In inelastic tunnelling spectroscopy, a lock-in amplifier adds an oscillation of amplitude $A$ (zero to peak) to the bias and records the current at twice its frequency. This signal, $a_2$, equals $A^2/4$ times a weighted average of $d^2I/dV^2$ over the voltage swing. While the swing stays well inside the thermally broadened peak, the average hardly changes and $a_2$ grows as $A^2$. Once the swing extends far beyond the peak, the fixed peak area is spread over a range proportional to $A$, and one power of $A$ is lost. The dashed and dotted lines in Fig. 1a cross where the two regimes meet. This amplitude is proportional to temperature, so at 1 K it would be one fifth of the value read there.

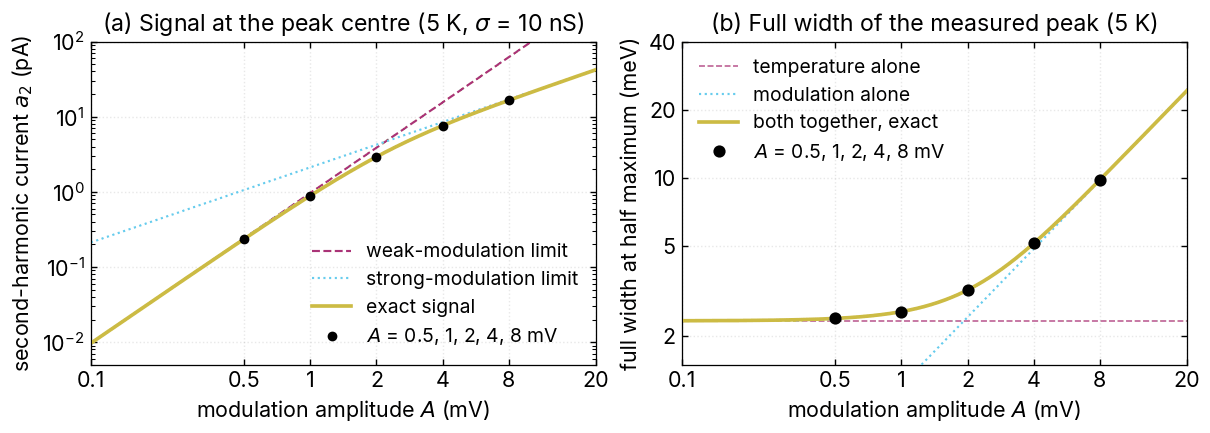

**Figure 1.** Calculated second-harmonic detection of a vibrational threshold at 5 K. (a) Signal at the peak centre for a conductance step $\sigma=10$ nS. (b) Full width at half maximum of the peak in $a_2$ as the bias is swept. Black points mark the same five amplitudes in both panels. The model assumes a perfectly sharp vibration and electrodes without structure near threshold, and omits interference with elastic tunnelling.

The successive doublings of $A$ marked by the points are not equally good bargains. If the noise is white and independent of $A$, the averaging time needed for a given signal-to-noise ratio scales as $1/a_2^2$. Between the first two points the signal rises 3.8-fold, which shortens the averaging about 14-fold; the same two points in Fig. 1b show how little resolution this costs. Between the last two, the time falls only about 4.7-fold, while the width nearly doubles. The dotted lines also show when cooling helps, since neither depends on temperature. At the rightmost point, signal and width both lie almost on them, so colder electrodes would improve neither appreciably. There, a sharper spectrum requires a smaller $A$.